## Best mixing ratio of an ammonia–peroxide etchant for GaAs

### Problem

GaAs is etched in a mixture of hydrogen peroxide stock (volume fraction $x$) and ammonia stock (volume fraction $1-x$), with $0<x<1$. In the model, a fraction $\theta$ of the surface sites is oxidized. Per surface site, oxidation proceeds at the rate $ax(1-\theta)$ and dissolution at the rate $b(1-x)\theta$. Dissolution exposes a bare site in the next layer; the layer thickness is assumed to be $h$ = 0.3 nm. Temperature and bath composition are constant and transport is not limiting, so $a$ and $b$ are positive constants.

Two hypothetical readings of the steady etch rate are given: $v_1$ = 1.0 nm/s at $x_1$ = 0.1, and $v_2$ = 0.75 nm/s at $x_2$ = 0.8. All results refer to this model.

1. Derive the steady etch rate $v(x)$.
2. Determine $a$ and $b$.
3. Find the fastest mixture, its etch rate and its oxide coverage.
4. For which $x$ does the rate reach at least the fraction $f$ = 0.95 of its maximum?
5. How long does the fastest mixture take to remove $D$ = 500 nm, starting from a bare surface?

### Solution

**1. Steady rate.** The site balance is

$$\frac{d\theta}{dt}=ax(1-\theta)-b(1-x)\theta .$$

It is stationary at $\theta_s=ax/[ax+b(1-x)]$. Multiplying the dissolution rate by $h$ gives

$$v=hb(1-x)\theta_s=\frac{hab\,x(1-x)}{ax+b(1-x)} .$$

**2. Rate constants.** The quantity

$$y=\frac{x(1-x)}{v}=\frac{1-x}{ha}+\frac{x}{hb}$$

is linear in $x$. The readings give $y_1$ = 0.0900 s/nm and $y_2$ = 0.213 s/nm. Extrapolating to $x=0$ and $x=1$,

$$ha=\frac{x_2-x_1}{x_2y_1-x_1y_2},\qquad hb=\frac{x_2-x_1}{(1-x_1)y_2-(1-x_2)y_1}.$$

Thus $ha$ = 13.8 nm/s and $hb$ = 4.02 nm/s, so **$a$ = 46.1 s⁻¹** and **$b$ = 13.4 s⁻¹**.

**3. Optimum.** The time to remove one layer,

$$\frac hv=\frac1{ax}+\frac1{b(1-x)},$$

is convex and diverges at both ends of the interval. Its minimum therefore lies where its derivative $-1/(ax^2)+1/[b(1-x)^2]$ vanishes, that is, at $\sqrt a\,x=\sqrt b\,(1-x)$. Hence

$$x_*=\frac{\sqrt b}{\sqrt a+\sqrt b},\qquad v_{\max}=\frac{hab}{(\sqrt a+\sqrt b)^2},\qquad \theta_*=1-x_* .$$

Numerically, **$x_*$ = 0.350**, **$v_{\max}$ = 1.70 nm/s** and **$\theta_*$ = 0.650**. The bath contains $\sqrt{a/b}$ = 1.85 volumes of ammonia stock per volume of peroxide stock: dissolution, which has the smaller rate constant, receives the larger share.

**4. Mixing window.** Dividing $v_{\max}$ by $v$ and completing the square gives

$$\frac{v_{\max}}{v}=\frac{ax+b(1-x)}{(\sqrt a+\sqrt b)^2x(1-x)}=1+\frac{(x-x_*)^2}{x(1-x)} .$$

With $\varepsilon=1/f-1$ = 0.0526, the condition $v\ge fv_{\max}$ becomes $(x-x_*)^2\le\varepsilon x(1-x)$. The roots of this quadratic are

$$x_\pm=\frac{2x_*+\varepsilon\pm\sqrt{\varepsilon^2+4\varepsilon x_*(1-x_*)}}{2(1+\varepsilon)},$$

so the window is **0.251 ≤ $x$ ≤ 0.465**.

The plot below shows the steady rate $v(x)$ for $ha$ = 13.8 nm/s and $hb$ = 4.02 nm/s, together with the two readings that fix these constants. Because $a>b$, the rate rises steeply on the peroxide-poor side, peaks at $x_*$ = 0.350 and falls more gently toward pure peroxide stock. The maximum is broad: between $x_-$ and $x_+$ the curve stays above the line $fv_{\max}$ = 1.61 nm/s.

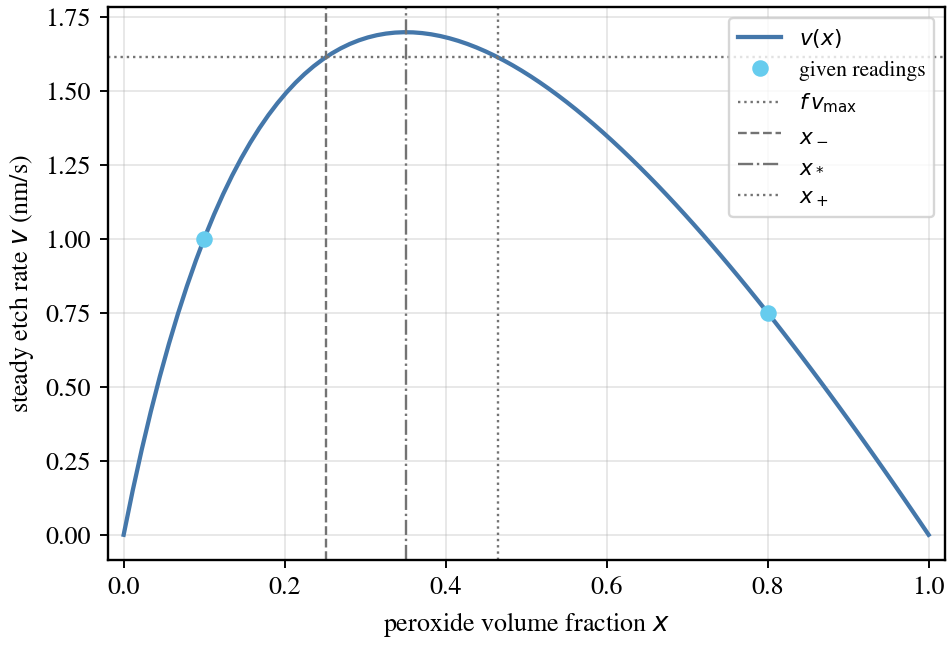

**5. Etch time.** With $\theta(0)=0$, the site balance gives $\theta=\theta_s(1-e^{-t/\tau})$, where $1/\tau=ax+b(1-x)$. At the optimum, $\tau=1/\sqrt{ab}$ = 40.2 ms. Integrating $hb(1-x_*)\theta$ over time gives the dissolved depth

$$d(t)=v_{\max}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

The time at which $d=D$ thus exceeds $D/v_{\max}$ by less than $\tau$, and the etch takes **$t\approx D/v_{\max}$ = 295 s**.